# Coagulation and wall loss in a closed exhaust section: why survival fractions do not multiply

## The model and the quantity wanted

A closed exhaust section contains suspended ammonium chloride particles. At time $t=0$ both valves are shut and the number density is $N_0$. Two processes then lower the number density $N(t)$: particles stick to the walls, and particles collide and merge. The wanted quantity is the total number of particles that land on the walls, divided by the initial number.

The premises are these:

- $N$ is uniform over the volume of the section.
- No particle is formed, carried in or out, broken up, or released from a wall. Particles neither grow from vapour nor evaporate.
- Each collision counted by the coefficient $K$ turns two particles into one, which keeps the mass of both.
- $K$ and the wall-loss coefficient $\beta$ are constant in time and the same for particles of every size.

The convention for $K$ is that merging events occur at the rate $KN^2/2$ per unit volume. The factor $1/2$ counts each pair once, and each event lowers the number by one. The number balance is therefore

$$\frac{dN}{dt}=-\frac{K}{2}N^2-\beta N .$$

A merged particle that lands on a wall counts as one deposited particle, however many initial particles it contains.

Scaled variables shorten the algebra:

$$n=\frac{N}{N_0},\qquad s=\beta t,\qquad x=\frac{KN_0}{2\beta}.$$

The balance becomes

$$\frac{dn}{ds}=-n-xn^2,\qquad n(0)=1 .$$

The first term is the wall loss and the second is the loss by merging. Their ratio is $xn$, so $x$ is the ratio of the two loss rates at the start. The deposited number per initial particle is

$$F=\int_0^\infty n\,ds .$$

For the exhaust section, take a volume of 2000 cm³ and an initial density of 10⁸ cm⁻³. The coefficients are assumed: $K$ = 10⁻⁹ cm³/s and $\beta$ = 0.01 s⁻¹. They give $x$ = 5.0. The numbers below are results of this model, not measured properties of ammonium chloride.

## Wrong attempt: multiplying the survival fractions

**This attempt is wrong, and so is its answer.** It is written out so that the fault can be located.

*Step 1.* With wall loss alone, $dn/ds=-n$, and the surviving fraction is $e^{-s}$.

*Step 2.* With merging alone, $dn/ds=-xn^2$, and the surviving fraction is $1/(1+xs)$.

*Step 3.* A particle has to survive both processes, so the attempt multiplies the two fractions:

$$n_{\text{wrong}}(s)=\frac{e^{-s}}{1+xs}.$$

*Step 4.* The attempt integrates the wall flux of this density:

$$F_{\text{wrong}}=\int_0^\infty\frac{e^{-s}}{1+xs}\,ds .$$

The substitution $y=s+1/x$ turns this into

$$F_{\text{wrong}}=\frac{e^{1/x}}{x}\int_{1/x}^{\infty}\frac{e^{-y}}{y}\,dy .$$

For the exhaust section the attempt reports 0.299 deposited particles per initial particle. **This is the wrong answer.** Steps 1 and 2 are correct solutions of their separate problems, and the integral in step 4 is evaluated correctly.

## The symptom: the particle count does not close

Every initial unit of particle number must leave the gas in one of two ways. It is removed by a landing on a wall, or it is removed by a merging event. The number of merging events per initial particle follows from the second term of the balance:

$$C=\int_0^\infty xn^2\,ds .$$

Since $n$ falls from 1 to 0, integration of the balance over all times requires

$$F+C=1 .$$

Put the density of the wrong attempt into both integrals. For the exhaust section they give

- landings on walls: 0.299;
- merging events: 0.581;
- sum: 0.880.

A share of 0.120 of the initial number has vanished without landing or merging. In the whole section this amounts to 2.41 × 10¹⁰ particles out of 2.00 × 10¹¹.

The sign of the gap follows from differentiating the product:

$$\frac{dn_{\text{wrong}}}{ds}=-n_{\text{wrong}}-\frac{x}{1+xs}\,n_{\text{wrong}} .$$

The balance demands $xn_{\text{wrong}}^2$ as the second loss. The difference between the loss taken and the loss demanded, integrated over time, is the missing share:

$$D=x\int_0^\infty\frac{e^{-s}\left(1-e^{-s}\right)}{(1+xs)^2}\,ds .$$

The integrand is positive for $s>0$, so particles go missing for every $x>0$.

### A second symptom, at weak merging

The limit of small $x$ gives a check that needs no full solution. To lowest order the density is then the wall-loss result $e^{-s}$, and the number of merging events per initial particle is

$$C\approx x\int_0^\infty e^{-2s}\,ds=\frac{x}{2}.$$

The deposited number must therefore begin as $1-x/2$. For the wrong attempt, use the identity

$$\frac{1}{1+xs}=1-xs+\frac{x^2s^2}{1+xs}.$$

Multiplication by $e^{-s}$ and integration give

$$F_{\text{wrong}}=1-x+x^2\int_0^\infty\frac{s^2e^{-s}}{1+xs}\,ds .$$

The last integral lies between 0 and 2, so the last term is of second order in $x$. The first-order reduction is $x$ where it should be $x/2$: at weak merging the attempt doubles the effect of coagulation on the deposited number.

## The faulty line

The fault is in step 3:

$$n_{\text{wrong}}(s)=e^{-s}\times\frac{1}{1+xs}.$$

Multiplication is correct for two loss processes whose rates per particle are prescribed functions of time. If these rates are $a(s)$ and $b(s)$, then $dn/ds=-(a+b)n$, and

$$n=\exp\left(-\int_0^s a\,ds'\right)\exp\left(-\int_0^s b\,ds'\right).$$

Each factor is then the same whether or not the other process acts.

Wall loss meets this condition, because its scaled rate per particle is 1. Merging does not. Its scaled rate per particle is $xn$, which depends on how many collision partners remain, and the walls remove partners too. The factor $1/(1+xs)$ was derived with the walls switched off. It therefore uses the partner density of a section without wall loss.

At $t=1/\beta$, which is 100 s here, the two rates can be compared. Step 3 lets merging remove number at a rate per particle of 0.00833 s⁻¹. The rate $KN/2$ at the density that is really present, found from the solution below, is 0.00442 s⁻¹.

## The mended derivation

### Solve the joint balance

Separate the wall factor without assuming anything about the other factor:

$$n(s)=e^{-s}g(s),\qquad g(0)=1 .$$

Insertion into the balance gives

$$e^{-s}\frac{dg}{ds}-e^{-s}g=-e^{-s}g-xe^{-2s}g^2 .$$

The wall terms cancel, and division by $e^{-s}$ leaves

$$\frac{dg}{ds}=-xe^{-s}g^2 .$$

The factor $e^{-s}$ on the right is what step 3 lost. It says that merging slows as the walls remove partners. Separation of variables gives

$$\frac{d}{ds}\left(\frac1g\right)=xe^{-s},\qquad \frac1g=1+x\left(1-e^{-s}\right).$$

The density is therefore

$$n(s)=\frac{e^{-s}}{1+x\left(1-e^{-s}\right)},$$

or, in the original variables,

$$N(t)=\frac{N_0e^{-\beta t}}{1+\dfrac{KN_0}{2\beta}\left(1-e^{-\beta t}\right)} .$$

Compared with the wrong product, the elapsed time $s$ in the denominator is replaced by $1-e^{-s}$. This quantity stays below 1, whereas $s$ grows without limit.

### Integrate the wall flux

Let $u=1-e^{-s}$. Then $du=e^{-s}ds$, and $u$ runs from 0 to 1 as $s$ runs from 0 to infinity. The deposited number per initial particle is

$$F=\int_0^\infty n\,ds=\int_0^1\frac{du}{1+xu}.$$

The result is

$$\boxed{F=\frac{\ln(1+x)}{x},\qquad x=\frac{KN_0}{2\beta}}$$

### Confirm it without the time dependence

At each instant the wall takes the share $n/(n+xn^2)=1/(1+xn)$ of the total number loss. While $n$ falls by a small amount $|dn|$, the deposited number thus rises by $|dn|/(1+xn)$. Summing over the whole fall from 1 to 0 gives

$$F=\int_0^1\frac{dn}{1+xn}=\frac{\ln(1+x)}{x}.$$

This route shows the competition directly: the two processes share each loss in the ratio of their current rates.

### Repeat the checks that failed

The same sharing argument gives the number of merging events:

$$C=\int_0^1\frac{xn}{1+xn}\,dn=1-\frac{\ln(1+x)}{x}.$$

Hence $F+C=1$, and the count closes. For small $x$, $\ln(1+x)=x-x^2/2+\dots$, so $F=1-x/2+\dots$, as the weak-merging check requires.

## What the deposited number does and does not say

### Mass

Merging lowers the number of particles but leaves the suspended mass unchanged. Because $\beta$ is the same for all sizes, the suspended mass $M$ obeys

$$\frac{dM}{dt}=-\beta M,\qquad M=M_0e^{-\beta t}.$$

All the mass eventually reaches the walls, whatever the value of $x$. A deposited number below the initial number therefore means larger deposited particles. The mean number of initial particles in one deposited particle is

$$\frac1F=\frac{x}{\ln(1+x)},$$

which is 2.79 for the exhaust section.

### Initial particles that land unmerged

$F$ counts merged and unmerged particles alike. The share of initial particles that land without ever having merged is a different quantity. Let $m$ be the density of unmerged particles divided by $N_0$. An unmerged particle meets partners at the rate $KN$, without the factor $1/2$, because every merging event it takes part in ends its unmerged state. In scaled form,

$$\frac{dm}{ds}=-m-2xnm,\qquad m(0)=1 .$$

With the density found above, the solution is

$$m(s)=\frac{e^{-s}}{\left[1+x\left(1-e^{-s}\right)\right]^2}.$$

The same substitution $u=1-e^{-s}$ gives the share that lands unmerged:

$$\int_0^\infty m\,ds=\int_0^1\frac{du}{(1+xu)^2}=\frac1{1+x}.$$

For the exhaust section this is 0.167, while the deposited number per initial particle is 0.358.

## The size of the error in the exhaust section

### Deposited number

| Quantity | Wrong product | Joint balance |
|---|---:|---:|
| Deposited particles per initial particle | 0.299 | 0.358 |
| Deposited particles in the section | 5.97 × 10¹⁰ | 7.17 × 10¹⁰ |
| Mean number of initial particles per deposited particle | 3.35 | 2.79 |

The wrong product gives a deposited number that is too low by 16.7 %. Since the deposited mass is fixed, it also makes the mean deposited particle too heavy, by 20.0 %.

The direction of the error holds for every $x>0$. For $s>0$, $1-e^{-s}<s$, so the wrong density has the larger denominator and lies below the correct one at every later time. Its wall flux is then too small throughout.

A change of the initial density at fixed $K$ and $\beta$ changes $x$ in proportion:

| Initial density | $x$ | $F_{\text{wrong}}$ | $F$ | Shortfall in % |
|---|---:|---:|---:|---:|
| one tenth of $N_0$ | 0.500 | 0.723 | 0.811 | 10.9 |
| $N_0$ | 5 | 0.299 | 0.358 | 16.7 |
| ten times $N_0$ | 50 | 0.0684 | 0.0786 | 13.0 |

Of these three cases, the relative shortfall is largest at the density of the exhaust section.

### Waiting time before the section is opened

The same slip affects a decision about time. Suppose the section may be opened once the suspended density has fallen to $N_c$ = 10⁴ cm⁻³. With $n_c=N_c/N_0$, the correct density formula gives

$$n_c\left[1+x-xe^{-s}\right]=e^{-s},$$

and therefore

$$t_c=\frac1\beta\ln\frac{1+xn_c}{n_c(1+x)} .$$

The waiting time is 742 s. The wrong product instead requires the root of

$$s+\ln(1+xs)=-\ln n_c ,$$

which gives 581 s. The section would be opened 161 s too early. At that moment the suspended density would be 5.02 × 10⁴ cm⁻³, or 5.02 times the permitted value.

This error is larger than the error in the deposited number because it concerns the late density. The ratio of the correct density to the wrong one is

$$\frac{n}{n_{\text{wrong}}}=\frac{1+xs}{1+x\left(1-e^{-s}\right)} .$$

At late times the denominator approaches $1+x$ while the numerator keeps growing. In the correct solution merging fades as partners disappear, and the density approaches $N_0e^{-\beta t}/(1+x)$. The wrong product lets merging continue as though the walls had removed no partners.

The joint balance soon runs parallel to the line for wall loss alone, while the wrong product keeps drawing away below it and reaches the permitted density too early. The curves show the suspended number density against time on a logarithmic scale, with $N_0$ = 10⁸ cm⁻³, $K$ = 10⁻⁹ cm³/s and $\beta$ = 0.01 s⁻¹ held fixed.

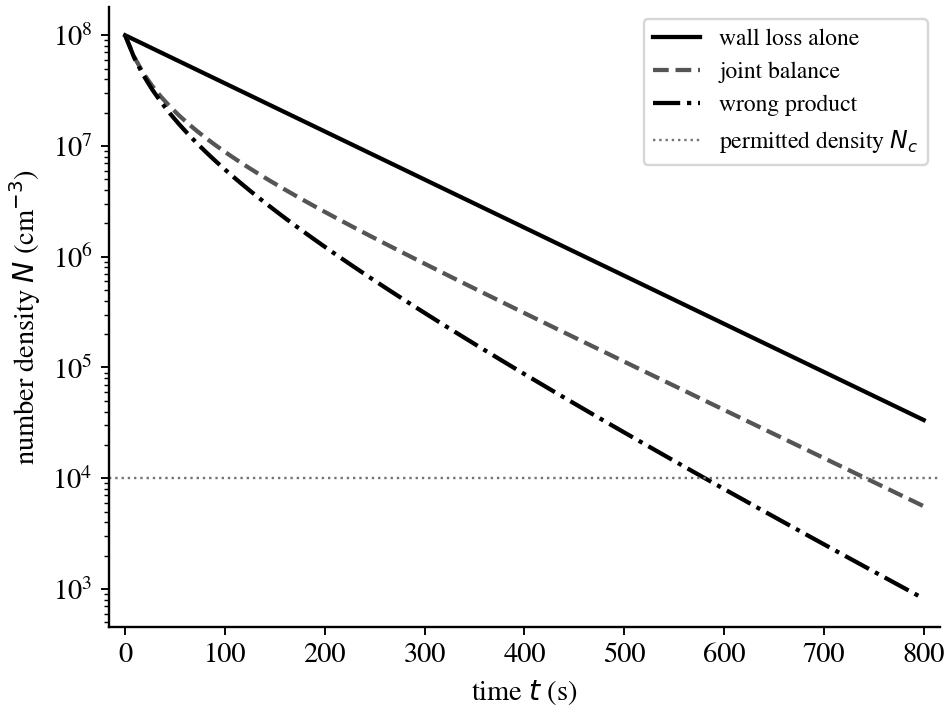

For losses that act together, the order of work is therefore to add the rates in one balance, solve that balance, and then integrate the flux of the process of interest. The sum of landings and merging events, set against the initial number, tests the outcome.